# Luther's rule for the cupric–cuprous potential

For three oxidation states 1, 2, 3 of one element, ordered from the most to the least oxidised, Luther's rule states

$$n_{13}E^\circ_{13}=n_{12}E^\circ_{12}+n_{23}E^\circ_{23}.$$

For $\mathrm{Cu^{2+}}$, $\mathrm{Cu^+}$ and $\mathrm{Cu}$ it becomes

$$E^\circ(\mathrm{Cu^{2+}/Cu^+})=2E^\circ(\mathrm{Cu^{2+}/Cu})-E^\circ(\mathrm{Cu^+/Cu}).$$

The comments below supply the premises and the steps between them.

## 1. What do the indexes and signs mean?

State $i$ is a species $A_i$ with charge number $z_i$, and $z_1>z_2>z_3$. The three species contain the same atoms and differ in their number of electrons. The half-reaction for a pair $i<j$ is written as a reduction,

$$A_i+n_{ij}\,e^-\rightarrow A_j,\qquad n_{ij}=z_i-z_j>0.$$

The electron numbers therefore add: $n_{13}=(z_1-z_2)+(z_2-z_3)=n_{12}+n_{23}$. For copper $z_1=2$, $z_2=1$, $z_3=0$, so $n_{12}=n_{23}=1$ and $n_{13}=2$.

The potential $E_{ij}$ is the electric potential of the terminal joined to the electrode of this couple, minus that of the terminal joined to a reference electrode. No current flows, both terminals are of the same metal, and temperature $T$ and pressure $p$ are uniform and fixed. The Faraday constant $F$ is positive. A superscript $\circ$ means that every reactant and product is in its standard state.

## 2. Where does the free energy of the electrons go?

A half-reaction contains electrons, so its equilibrium condition must contain them too. For a species with charge number $z$ and chemical potential $\mu$, in a phase at electric potential $\phi$, the electrochemical potential is

$$\tilde\mu=\mu+zF\phi.$$

Let the solution have potential $\phi_s$, and let the electrons in the electrode have electrochemical potential $\tilde\mu_e$. At fixed $T$ and $p$, equilibrium of the half-reaction requires equal totals on its two sides:

$$\mu_i+z_iF\phi_s+n_{ij}\tilde\mu_e=\mu_j+z_jF\phi_s .$$

If $A_j$ is an uncharged metal, as for $\mathrm{Cu}$, its term $z_jF\phi_s$ is zero, and the equation also covers a species outside the solution. Since $z_i-z_j=n_{ij}$, division by $n_{ij}$ gives

$$\tilde\mu_e=\frac{\mu_j-\mu_i}{n_{ij}}-F\phi_s. \tag{1}$$

The couple thus fixes the electrochemical potential of the electrons. The division by $n_{ij}$ is the point at which potentials lose the additivity of free energies: equation (1) gives an energy per mole of electrons, not per mole of reaction.

Equation (1) contains no property of an inert electrode metal. The couple $\mathrm{Cu^{2+}/Cu^+}$ can therefore be assigned to an inert electrode and the other two couples to a copper electrode without a correction for the change of metal.

## 3. How does this level become a voltage?

Electrons in metals in contact at equilibrium have the same electrochemical potential, so $\tilde\mu_e$ of the electrode is also that of its terminal. The two terminals are of the same metal, so the chemical parts of their electron levels are equal. What remains is the electric part, with charge number $-1$:

$$\tilde\mu_e-\tilde\mu_e^{\rm ref}=-F E_{ij}. \tag{2}$$

Take the standard hydrogen electrode as reference, with the half-reaction $\mathrm{H^+}+e^-\rightarrow\tfrac12\mathrm{H_2}$. Let its solution have potential $\phi_s'$. The argument that led to (1) gives

$$\tilde\mu_e^{\rm ref}=w-F\phi_s',\qquad w=\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{H^+}}.$$

Insert both levels into (2) and solve for the voltage:

$$E_{ij}=\frac{\mu_i-\mu_j}{n_{ij}F}+C,\qquad C=\frac{w}{F}+\phi_s-\phi_s'. \tag{3}$$

The constant $C$ holds the reference electrode and the potential difference between the two solutions. It does not depend on which couple is considered, provided that this difference is the same for all three couples. For standard potentials the difference is set to zero by definition.

## 4. Is this the familiar $\Delta G^\circ=-nFE^\circ$?

Put $\phi_s=\phi_s'$ and standard chemical potentials into (3), then multiply by $n_{ij}F$:

$$n_{ij}FE^\circ_{ij}=\mu_i^\circ-\mu_j^\circ+\frac{n_{ij}}2\mu^\circ_{\mathrm{H_2}}-n_{ij}\mu^\circ_{\mathrm{H^+}} .$$

The right side is minus the standard Gibbs energy of the complete reaction

$$A_i+\frac{n_{ij}}2\mathrm{H_2}\rightarrow A_j+n_{ij}\mathrm{H^+}.$$

Hence $\Delta G^\circ_{ij}=-n_{ij}FE^\circ_{ij}$, where $\Delta G^\circ_{ij}$ belongs to a reaction without free electrons. The hydrogen terms are proportional to $n_{ij}$. They therefore add correctly when reactions 12 and 23 are added, because $n_{12}+n_{23}=n_{13}$.

Doubling every coefficient of a reaction doubles both $\Delta G^\circ$ and $n$. Their ratio, and with it $E^\circ$, stays the same.

## 5. The addition itself

Rearrange (3) for the two steps:

$$n_{12}F(E_{12}-C)=\mu_1-\mu_2,\qquad n_{23}F(E_{23}-C)=\mu_2-\mu_3.$$

Add them. The intermediate state cancels, and what remains is the same expression for the direct step:

$$n_{12}F(E_{12}-C)+n_{23}F(E_{23}-C)=\mu_1-\mu_3=n_{13}F(E_{13}-C).$$

The terms in $C$ are $-(n_{12}+n_{23})FC$ on the left and $-n_{13}FC$ on the right. They are equal and drop out. Division by $F$ leaves

$$n_{13}E_{13}=n_{12}E_{12}+n_{23}E_{23}. \tag{4}$$

With standard chemical potentials this is Luther's rule. For copper it reads $2E^\circ_{13}=E^\circ_{12}+E^\circ_{23}$, so

$$E^\circ_{12}=2E^\circ_{13}-E^\circ_{23}. \tag{5}$$

## 6. What must be the same in both steps?

The cancellation of $\mu_2$ requires one standard state for $\mathrm{Cu^+}$. Suppose that couple 12 is tabulated with $\mu_2^\circ$ and couple 23 with another choice $\mu_2^{\circ\prime}$. The sum in comment 5 then keeps a remainder:

$$n_{12}E^\circ_{12}+n_{23}E^\circ_{23}=n_{13}E^\circ_{13}+\frac{\mu_2^{\circ\prime}-\mu_2^\circ}{F}.$$

Data from two concentration scales must therefore be brought to one scale before (5) is used. The same holds for data that count $\mathrm{Cu^+}$ as a free ion in one couple and as a complex in the other.

## 7. Why not subtract the potentials?

Subtracting $\mathrm{Cu^+}+e^-\rightarrow\mathrm{Cu}$ from $\mathrm{Cu^{2+}}+2e^-\rightarrow\mathrm{Cu}$ does give $\mathrm{Cu^{2+}}+e^-\rightarrow\mathrm{Cu^+}$. This tempts one to write $E_{13}-E_{23}$ for the new potential. A change of reference electrode exposes the error. It adds one constant to every electrode potential, so $E_{12}$ shifts by that constant while $E_{13}-E_{23}$ does not shift at all.

The correct weights follow from the same test. Seek numbers $a$ and $b$ such that $E_{12}=aE_{13}+bE_{23}$ for all values of the chemical potentials and of $C$. With (3) this requires

$$\frac{\mu_1-\mu_2}{F}+C=a\left(\frac{\mu_1-\mu_3}{2F}+C\right)+b\left(\frac{\mu_2-\mu_3}{F}+C\right).$$

The coefficient of $C$ gives $a+b=1$. The potential $\mu_3$ is absent on the left, which gives $a/2+b=0$. The solution is $a=2$, $b=-1$. The coefficients of $\mu_1$ and $\mu_2$ then agree as well, since $a/2=1$ and $b=-1$.

Subtraction is correct for the voltage between two electrodes, because there the constant $C$ has to cancel. The weights sum to zero for such a voltage and to one for an electrode potential.

## 8. A way to see the weights

Solve (4) for the direct potential:

$$E_{13}=\frac{n_{12}E_{12}+n_{23}E_{23}}{n_{12}+n_{23}} .$$

This is a mean weighted by charge. Imagine the reduction of one mole of $A_1$ as a staircase of potential against moles of electrons: height $E_{12}$ over a length $n_{12}$, then height $E_{23}$ over a length $n_{23}$. The area under the staircase equals that of a rectangle of height $E_{13}$ and length $n_{13}$.

Both weights are positive, so $E_{13}$ lies between $E_{12}$ and $E_{23}$ whenever these differ. For copper the two lengths are equal, and $E_{13}$ is the midpoint.

## 9. Must the three couples be in equilibrium with each other?

They need not be. Each $E_{ij}$ in (3) is the potential at which that one couple would be in equilibrium at the stated activities. Write $\mu_i=\mu_i^\circ+RT\ln a_i$, with gas constant $R$ and activity $a_i$. At zero potential difference between the solutions, (3) becomes the Nernst equation

$$E_{ij}=E^\circ_{ij}+\frac{RT}{n_{ij}F}\ln\frac{a_i}{a_j}. \tag{6}$$

Multiplied by $n_{ij}$, the logarithms add in the same way as the free energies:

$$\ln\frac{a_1}{a_2}+\ln\frac{a_2}{a_3}=\ln\frac{a_1}{a_3}.$$

Relation (4) therefore holds at any common set of activities, whether or not the mixture would react. If it is in full equilibrium, one electrode potential satisfies all three couples, and $E_{12}=E_{23}=E_{13}$. Two equal potentials suffice for this, since by (4) the third then has the same value.

## 10. What changes in an acid sulfate bath?

Let $x_i=c_i/c^\circ$ be the concentration of a dissolved species relative to $c^\circ=1$ mol/dm³, and let $a_i=\gamma_ix_i$. In a bath whose composition fixes the activity coefficients $\gamma_i$, collect the constant part:

$$\mu_i=\mu_i^{f}+RT\ln x_i,\qquad \mu_i^{f}=\mu_i^\circ+RT\ln\gamma_i .$$

For pure solid copper $a_3=1$ and $\mu_3^f=\mu_3^\circ$. Formal potentials $E^f_{ij}$ follow from (3) with $\mu_i^f$ in place of $\mu_i$. The addition in comment 5 used no other property of the chemical potentials, so

$$E^f_{12}=2E^f_{13}-E^f_{23}. \tag{7}$$

All three formal potentials must refer to the same bath. A potential difference between bath and reference solution enters $C$ and cancels from (7) if it is common to the three couples.

## 11. What does the rule say about cuprous ions?

In the disproportionation $2\mathrm{Cu^+}\rightarrow\mathrm{Cu^{2+}}+\mathrm{Cu}$ one cuprous ion is oxidised and another reduced. From (3), its Gibbs energy at $x_1=x_2=1$ is

$$\Delta G^f=\mu_1^f+\mu_3^f-2\mu_2^f=(\mu_1^f-\mu_2^f)-(\mu_2^f-\mu_3^f)=F(E^f_{12}-E^f_{23}).$$

It is negative when $E^f_{23}>E^f_{12}$. At equilibrium with copper metal, $\Delta G^f+RT\ln(x_1/x_2^2)=0$. The formal equilibrium constant is therefore

$$K^f=\frac{x_1}{x_2^2}=\exp\frac{F(E^f_{23}-E^f_{12})}{RT}=\exp\frac{2F(E^f_{23}-E^f_{13})}{RT}. \tag{8}$$

The last form uses (7). Solving for the cuprous concentration gives

$$x_2=\sqrt{x_1/K^f}. \tag{9}$$

## 12. What if the bath binds the cuprous ion?

Suppose that a change of bath lowers $\mu_2^f$ by $\Delta$ and leaves $\mu_1^f$, $\mu_3^f$ and $C$ unchanged. By (3), $E^f_{12}$ rises by $\Delta/F$, $E^f_{23}$ falls by $\Delta/F$, and $E^f_{13}$ stays. The two shifts cancel in the sum, as (7) demands.

Their difference changes by $2\Delta/F$. By (8), $K^f$ is multiplied by $\exp(-2\Delta/RT)$. By (9), the equilibrium cuprous concentration at fixed $x_1$ is multiplied by $\exp(\Delta/RT)$. An unchanged $\mathrm{Cu^{2+}/Cu}$ potential therefore does not show that the stability of $\mathrm{Cu^+}$ is unchanged.

## 13. Numerical illustration: a model acid copper sulfate bath

The model bath is at $T=$ 298.15 K and in equilibrium with copper metal. Its formal potentials against the standard hydrogen electrode are assumed to be $E^f_{13}=$ 0.34 V for $\mathrm{Cu^{2+}/Cu}$ and $E^f_{23}=$ 0.52 V for $\mathrm{Cu^+/Cu}$. The potential difference between bath and reference solution is taken as zero. The equilibrium cupric concentration is given as 0.5 mol/dm³.

First convert the potentials to Gibbs energies, each for the reaction with hydrogen in comment 4:

| Step | Electrons | $-nFE^f$ in kJ/mol |
|---|---|---|
| $\mathrm{Cu^{2+}}\rightarrow\mathrm{Cu}$ | 2 | −65.6 |
| $\mathrm{Cu^+}\rightarrow\mathrm{Cu}$ | 1 | −50.2 |
| $\mathrm{Cu^{2+}}\rightarrow\mathrm{Cu^+}$, first row minus second | 1 | −15.4 |

Division of the last entry by $-F$ gives the cupric–cuprous potential of the model,

$E^f_{12}=$ 0.16 V.

Subtracting the potentials without their electron numbers would have given -0.18 V, which has the wrong sign.

With $RT/F=$ 25.7 mV, equation (8) gives $K^f=$ 1.22 × 10⁶. Equation (9) then gives a cuprous concentration of 6.41 × 10⁻⁴ mol/dm³, which is 0.128 percent of the cupric concentration.

At these concentrations the Nernst equation with formal potentials gives 0.3311 V for $\mathrm{Cu^{2+}/Cu}$, 0.3311 V for $\mathrm{Cu^+/Cu}$ and 0.3311 V for $\mathrm{Cu^{2+}/Cu^+}$. The three couples share one electrode potential, as comment 9 requires at full equilibrium. These values belong to the model bath and rest on its two assumed formal potentials.

All three curves cross at one point, the equilibrium at $x_2=$ 6.41 × 10⁻⁴, when the potentials of the couples are plotted against the relative cuprous concentration $x_2$. The relative cupric concentration is held at $x_1=$ 0.5, the temperature at 298.15 K, and the formal potentials at their values above. Away from the crossing the couples have different potentials, but $E_{13}$ stays midway between $E_{12}$ and $E_{23}$, as (4) requires.

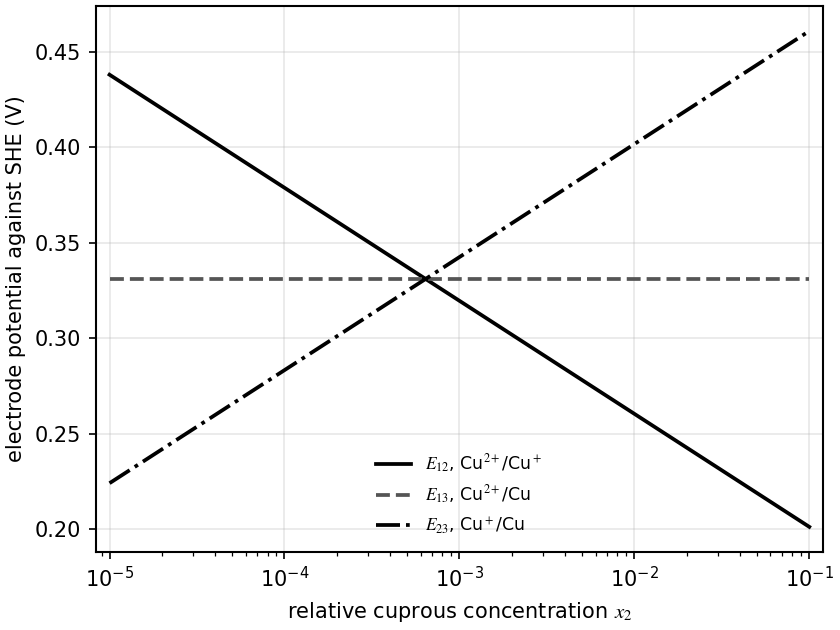

